# Seniority and the eigenvalue of the pair operator

## Conventions and result

A shell consists of ${2}\Omega$ orthonormal one-particle states occupied by $n$ identical fermions. In an $l$ shell of spin-$\tfrac12$ particles the states carry $m=-l,\dots,l$ and $\sigma=\uparrow,\downarrow$, and $\Omega=2l+1$. In a $j$ shell with half-odd $j$ they carry $m=-j,\dots,j$, and $\Omega=j+\tfrac12$. Angular momenta are in units of $\hbar$, with Condon–Shortley phases. The operators $a^\dagger$ and $a$ obey the canonical anticommutation relations, $N$ is the number operator and $|0\rangle$ is the empty shell. A term is a multiplet of $(2S+1)(2L+1)$ states. A binomial coefficient with negative lower index is zero.

The pair operator is

$$Q=\sum_{i<k}q_{ik},$$

where $q$ has the eigenvalue $\Omega$ on the two-particle state of zero angular momentum and the eigenvalue $0$ on all two-particle states orthogonal to it. Thus $q=2l+1$ on the ${}^1S$ pair of $l^2$, and $q=j+\tfrac12$ on the $J=0$ pair of $j^2$.

**Result.** The $n$-particle states split into eigenspaces of $Q$ labelled by an integer $v$, the seniority, with

$$0\le v\le\min(n,\,{2}\Omega-n),\qquad n-v\ \text{even}.\tag{1}$$

The eigenvalue is

$$Q(n,v)=\tfrac14(n-v)({2}\Omega+2-n-v),\tag{2}$$

which reads $\tfrac14(n-v)(4l+4-n-v)$ for $l^n$ and $\tfrac14(n-v)(2j+3-n-v)$ for $j^n$. For each $n$ allowed by (1), the states of seniority $v$ number

$$d_v=\binom{{2}\Omega}{v}-\binom{{2}\Omega}{v-2},\tag{3}$$

with $\Omega=2l+1$ for $l^n$. Their terms are those that remain when the terms of $l^{v-2}$ are removed from those of $l^v$, repetitions being counted.

Problems 1 to 5 prove these statements. Problems 6 and 7 apply them to the ${}^2F$ terms of Nd³⁺.

## Problem 1. The pair operator as a product

Define $\Omega$ pair creators by

$$b_m^\dagger=(-1)^{l-m}a^\dagger_{m\uparrow}a^\dagger_{-m\downarrow}\quad(m=-l,\dots,l)$$

for an $l$ shell, and by

$$b_m^\dagger=(-1)^{j-m}a^\dagger_{m}a^\dagger_{-m}\quad(m=\tfrac12,\dots,j)$$

for a $j$ shell. Put $A^\dagger=\sum_m b_m^\dagger$. Show that $A^\dagger$ commutes with $\mathbf L$ and $\mathbf S$ (with $\mathbf J$ in a $j$ shell), and that

$$Q=A^\dagger A.\tag{4}$$

**Solution.** Each $b_m^\dagger$ carries zero projection, so $A^\dagger$ commutes with $L_z$ and $S_z$. The orbital raising operator acts as

$$[L_+,a^\dagger_{m\sigma}]=c_m\,a^\dagger_{m+1,\sigma},\qquad c_m=\sqrt{(l-m)(l+m+1)}=c_{-m-1}.\tag{5}$$

In $[L_+,A^\dagger]$ the product $a^\dagger_{m+1,\uparrow}a^\dagger_{-m\downarrow}$ therefore has the coefficient $(-1)^{l-m}(c_m-c_{-m-1})=0$. For the spin,

$$[S_+,A^\dagger]=\sum_m(-1)^{l-m}a^\dagger_{m\uparrow}a^\dagger_{-m\uparrow}=0,$$

because the summands $m$ and $-m$ cancel and the summand $m=0$ vanishes. The lowering operators give the same cancellations. In a $j$ shell $2m$ is odd, so $A^\dagger=\tfrac12\sum_{m=-j}^{j}(-1)^{j-m}a^\dagger_ma^\dagger_{-m}$, and the argument from (5) applies with $J_\pm$ and $j$ in place of $L_\pm$ and $l$.

The $\Omega$ states $b_m^\dagger|0\rangle$ are orthonormal. Hence $A^\dagger|0\rangle/\sqrt\Omega$ is normalised and has zero angular momentum. The coupling of two equal angular momenta contains zero once, so this is the pair singled out by $q$.

Let a two-body interaction have eigenvalues $q_\alpha$ on orthonormal antisymmetric pair states $B_\alpha^\dagger|0\rangle$, with $B_\alpha^\dagger$ bilinear in the creators. Its second-quantised form is $\sum_\alpha q_\alpha B_\alpha^\dagger B_\alpha$. Here one eigenvalue is nonzero, with $q_\alpha=\Omega$ and $B_\alpha^\dagger=A^\dagger/\sqrt\Omega$, which gives (4).

## Problem 2. The quasi-spin algebra

Show that

$$[A,A^\dagger]=\Omega-N,\qquad[N,A^\dagger]={2}A^\dagger,\tag{6}$$

and that $T_+=A^\dagger$, $T_-=A$ and $T_0=\tfrac12(N-\Omega)$ obey the commutation rules of an angular momentum.

**Solution.** Let $n_m$ and $n_m'$ be the occupation operators of the two states in $b_m^\dagger$. Then $b_m^\dagger b_m=n_mn_m'$ and $b_mb_m^\dagger=(1-n_m)(1-n_m')$, so

$$[b_m,b_m^\dagger]=1-n_m-n_m'.$$

Pair operators with different $m$ are bilinear in disjoint sets of fermion operators and commute. Each one-particle state belongs to one pair, so summing over the $\Omega$ pairs gives the first relation in (6). The second holds because $A^\dagger$ adds two particles. In the new notation they read $[T_+,T_-]={2}T_0$ and $[T_0,T_\pm]=\pm T_\pm$, the lower sign following by taking the adjoint.

## Problem 3. Ladders and the eigenvalue

Call a $v$-particle state $\phi$ pair-free if $A\phi=0$. Assign the seniority $v$ to the states $(A^\dagger)^p\phi$, which have $n=v+2p$ particles. Show that for $\phi\ne0$ they are nonzero in the range (1), vanish outside it, and have the eigenvalue (2).

**Solution.** Move $A$ to the right through $p$ factors $A^\dagger$. Each passage leaves a commutator $\Omega-N$, which acts on a state with $v+2k$ particles, where $k=0,\dots,p-1$. The last contribution contains $A\phi$ and vanishes. Thus

$$A(A^\dagger)^p\phi=\sum_{k=0}^{p-1}(\Omega-v-2k)\,(A^\dagger)^{p-1}\phi=p(\Omega-v-p+1)\,(A^\dagger)^{p-1}\phi.\tag{7}$$

Multiplication by $A^\dagger$ shows that $(A^\dagger)^p\phi$ belongs to the eigenvalue $p(\Omega-v-p+1)$ of $Q$. With $p=(n-v)/2$ this is (2). Inserting $\Omega=2l+1$ or $\Omega=j+\tfrac12$ gives the two special forms.

The scalar product of (7) with $(A^\dagger)^{p-1}\phi$ is

$$\|(A^\dagger)^p\phi\|^2=p(\Omega-v-p+1)\,\|(A^\dagger)^{p-1}\phi\|^2.$$

For $p=1$ the left side is non-negative, which requires $v\le\Omega$. The factor on the right is positive for $1\le p\le\Omega-v$ and zero for $p=\Omega-v+1$. Hence

$$\|(A^\dagger)^p\phi\|^2=\frac{p!\,(\Omega-v)!}{(\Omega-v-p)!}\,\|\phi\|^2,\qquad0\le p\le\Omega-v.\tag{8}$$

The ladder runs in steps of two from $n=v$ to $n={2}\Omega-v$, which is the range (1). Its $\Omega-v+1$ members form a multiplet of quasi-spin $T=(\Omega-v)/2$.

If $v$ and $v+2$ are both allowed at a given $n$, then (2) gives

$$Q(n,v)-Q(n,v+2)=\Omega-v>0.\tag{9}$$

At fixed $n$ the eigenvalue therefore determines the seniority.

The eigenvalue $Q(n,v)$ is plotted against $n$ for the ladders $v=1$, $3$ and $5$ of an $f$ shell, $\Omega=7$, with points at the allowed $n$ and lines that treat $n$ as continuous. Neighbouring ladders lie a constant distance $\Omega-v$ apart, as (9) states, and the lowest seniority has the largest eigenvalue. Each ladder begins and ends on the line of highest seniority, $v=\min(n,\,2\Omega-n)$, where (2) gives $Q=0$ up to the half-filled shell and $Q=n-\Omega$ beyond it.

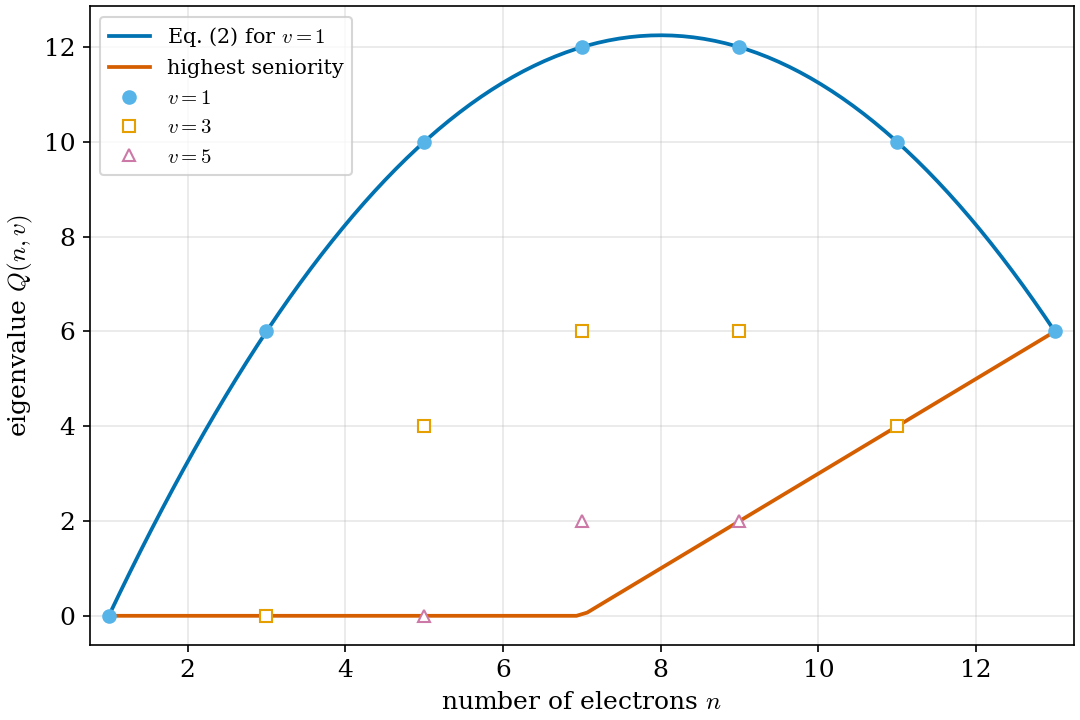

## Problem 4. Completeness and the number of states

Show that the ladders span all states of the shell, and prove (3).

**Solution.** Let $\mathcal H_n$ be the $n$-particle space, of dimension $\binom{{2}\Omega}{n}$, and let $\mathcal F_n$ be its pair-free subspace. A state is orthogonal to every $A^\dagger\chi$ with $\chi\in\mathcal H_{n-2}$ if and only if $A$ annihilates it. This gives the orthogonal decomposition

$$\mathcal H_n=\mathcal F_n\oplus A^\dagger\mathcal H_{n-2}.\tag{10}$$

Repeating it for $\mathcal H_{n-2}$, $\mathcal H_{n-4}$ and so on yields

$$\mathcal H_n=\bigoplus_{p\ge0}(A^\dagger)^p\mathcal F_{n-2p}.$$

By (9) the nonzero summands belong to different eigenvalues of the Hermitian operator $Q$, so they are mutually orthogonal.

For $\chi\in\mathcal H_{v-2}$, relation (6) gives

$$\|A^\dagger\chi\|^2=\|A\chi\|^2+(\Omega-v+2)\|\chi\|^2.$$

For $v\le\Omega$ this is positive whenever $\chi\ne0$, so $A^\dagger$ is one-to-one on $\mathcal H_{v-2}$. Then (10) gives $\dim\mathcal F_v=\dim\mathcal H_v-\dim\mathcal H_{v-2}=d_v$. By (8), the operator $(A^\dagger)^p$ multiplies all norms in $\mathcal F_v$ by one nonzero factor. The dimension is therefore $d_v$ at every step of the ladder.

## Problem 5. The terms of given seniority

Let $\mu_n(S,L)$ be the number of terms with quantum numbers $S,L$ in $l^n$, with $\mu_n=0$ for $n<0$. Show that for every $n$ allowed by (1) the number of such terms with seniority $v$ is

$$\mu_v(S,L)-\mu_{v-2}(S,L).\tag{11}$$

**Solution.** By Problem 1, $A^\dagger$ and its adjoint $A$ commute with $\mathbf L$ and $\mathbf S$. Both summands in (10) therefore consist of complete terms. Since $A^\dagger$ is one-to-one on $\mathcal H_{v-2}$, it maps each term of $l^{v-2}$ onto a term of $l^v$ with the same $S$ and $L$. The remaining terms, counted by (11), make up $\mathcal F_v$. The operator $(A^\dagger)^p$ carries them into $l^n$ without changing $S$ or $L$. For $j^n$ the same proof holds with $J$ in place of $S,L$.

## Problem 6. Seniorities in Nd³⁺ 4f³

Take Nd³⁺ in the single configuration $4f^3$, with states classified by $S$ and $L$. Show that ${}^2F$ occurs twice, once with $v=1$ and once with $v=3$, and find the two eigenvalues of $Q$.

**Solution.** Here $l=3$, $\Omega=7$ and $n=3$, so (1) allows $v=1$ and $v=3$. By (3), the 364 states divide into 14 of seniority 1 and 350 of seniority 3.

Let $D(M_L,M_S)$ be the number of Slater determinants with the given projections. Each term supplies one state for every $|M_L|\le L$ and $|M_S|\le S$, so

$$\mu_3(S,L)=D(L,S)-D(L+1,S)-D(L,S+1)+D(L+1,S+1).$$

Put $g(z)=\sum_{m=-3}^{3}z^m$. For $M_S=\tfrac12$, two spin-up electrons have distinct $m$ and the spin-down electron has any $m$. For $M_S=\tfrac32$ all three values of $m$ are distinct. After coinciding values are removed, $D(M_L,\tfrac12)$ and $D(M_L,\tfrac32)$ are the coefficients of $z^{M_L}$ in

$$\tfrac12\,g(z)\left[g(z)^2-g(z^2)\right]\quad\text{and}\quad\tfrac16\left[g(z)^3-3g(z)g(z^2)+2g(z^3)\right],$$

respectively. No determinant has $M_L>8$ or $M_S>\tfrac32$.

| $L$ | Letter | $D(L,\tfrac12)$ | $D(L,\tfrac32)$ | Doublets | Quartets |
|---|---|---|---|---|---|
| 0 | S | 17 | 5 | 0 | 1 |
| 1 | P | 16 | 4 | 1 | 0 |
| 2 | D | 15 | 4 | 2 | 1 |
| 3 | F | 12 | 3 | 2 | 1 |
| 4 | G | 9 | 2 | 2 | 1 |
| 5 | H | 6 | 1 | 2 | 0 |
| 6 | I | 4 | 1 | 1 | 1 |
| 7 | K | 2 | 0 | 1 | 0 |
| 8 | L | 1 | 0 | 1 | 0 |

The configuration $f^1$ consists of one ${}^2F$ term. By (11), one of the two ${}^2F$ terms of $f^3$ has $v=1$, while the second and all other terms in the table have $v=3$. Equation (2) becomes $Q(3,v)=\tfrac14(3-v)(13-v)$, which is 6 for $v=1$ and 0 for $v=3$.

Seniority thus distinguishes the two ${}^2F$ terms. It does not distinguish the repeated ${}^2D$, ${}^2G$ and ${}^2H$ terms, which all have $v=3$.

## Problem 7. The two ²F states

Construct the states with $M_L=3$, $M_S=\tfrac12$ of both ${}^2F$ terms of Nd³⁺, and confirm their eigenvalues by applying $Q$ directly. Find the probability that a given pair of electrons is coupled to ${}^1S$.

**Solution.** Write $(m_1,m_2;m_3)=a^\dagger_{m_1\uparrow}a^\dagger_{m_2\uparrow}a^\dagger_{m_3\downarrow}|0\rangle$. A general state with these projections is a sum over 12 determinants:

$$\begin{aligned}\psi={}&\sum_{m=-3}^{2}x_m\,(3,m;-m)+y_1(2,-2;3)+y_2(1,-1;3)\\&+y_3(2,-1;2)+y_4(1,0;2)+y_5(2,0;1)+y_6(2,1;0).\end{aligned}$$

It belongs to ${}^2F$ when $L_+\psi=S_+\psi=0$. In (5) the factors are $c_2=c_{-3}=\sqrt6$, $c_1=c_{-2}=\sqrt{10}$ and $c_0=c_{-1}=\sqrt{12}$. After common factors are removed, $L_+\psi=0$ gives

$$\begin{aligned}x_1+x_2&=0,&y_5+y_6&=0,\\\sqrt2\,(x_0+x_1)+y_6&=0,&\sqrt2\,y_2+y_4&=0,\\\sqrt2\,(x_{-1}+x_0)+y_5&=0,&\sqrt5\,(y_4+y_5)+\sqrt6\,y_3&=0,\\\sqrt5\,(x_{-2}+x_{-1})+\sqrt3\,y_3&=0,&\sqrt5\,(y_1+y_2)+\sqrt3\,y_3&=0,\\x_{-3}+x_{-2}+y_1&=0.\end{aligned}$$

The condition $S_+\psi=0$ gives

$$y_4-y_5+y_6=0,\qquad x_2-x_{-2}+y_1=0,\qquad x_1-x_{-1}+y_2=0.$$

Put $x_1=s$ and $y_5=\sqrt2\,t$. The right-hand column and the first spin condition fix the other $y$, and the left-hand column then fixes the other $x$. The last two spin conditions hold identically. The solutions $\psi(s,t)$ form a two-dimensional space, in agreement with Problem 6.

| Coefficient | $\psi(s,t)$ | $\psi(1,0)$ | $\psi(3,1)$ |
|---|---|---|---|
| $x_2$ | $-s$ | $-1$ | $-3$ |
| $x_1$ | $s$ | $1$ | $3$ |
| $x_0$ | $-s+t$ | $-1$ | $-2$ |
| $x_{-1}$ | $s-2t$ | $1$ | $1$ |
| $x_{-2}$ | $-s+5t$ | $-1$ | $2$ |
| $x_{-3}$ | $s-10t$ | $1$ | $-7$ |
| $y_1$ | $5t$ | $0$ | $5$ |
| $y_2$ | $-2t$ | $0$ | $-2$ |
| $y_3$ | $-\sqrt{15}\,t$ | $0$ | $-\sqrt{15}$ |
| $y_4$ | $2\sqrt2\,t$ | $0$ | $2\sqrt2$ |
| $y_5$ | $\sqrt2\,t$ | $0$ | $\sqrt2$ |
| $y_6$ | $-\sqrt2\,t$ | $0$ | $-\sqrt2$ |

The determinants multiplying the $y$ contain no pair $(m\uparrow,-m\downarrow)$, so $A$ annihilates them. For the others, $(3,m;-m)=(-1)^{3-m}\,b_m^\dagger a^\dagger_{3\uparrow}|0\rangle$. Therefore

$$A\psi(s,t)=\sum_{m=-3}^{2}(-1)^{3-m}x_m\;a^\dagger_{3\uparrow}|0\rangle=6(s-3t)\,a^\dagger_{3\uparrow}|0\rangle.$$

The Pauli principle removes the summand $m=3$ from $A^\dagger a^\dagger_{3\uparrow}|0\rangle$, and the remaining six add up to $\psi(1,0)$. By (4),

$$Q\,\psi(s,t)=6(s-3t)\,\psi(1,0).$$

The state $\psi(1,0)$ is one $f$ electron plus a ${}^1S$ pair. It has seniority 1, eigenvalue 6 and squared norm 6, as (2) and (8) require. The state $\psi(3,1)$ is pair-free and orthogonal to it. It has seniority 3, eigenvalue 0 and squared norm 132. The other states of each term follow by applying $L_-$ and $S_-$, which commute with $Q$.

The operator $q_{12}/\Omega$ projects electrons 1 and 2 onto ${}^1S$. In an antisymmetric state each of the three electron pairs contributes equally to $\langle Q\rangle$, so the required probability is $Q(3,v)/(3\Omega)$. It is 0.286 for the ${}^2F$ term of seniority 1 and zero for the ${}^2F$ term of seniority 3.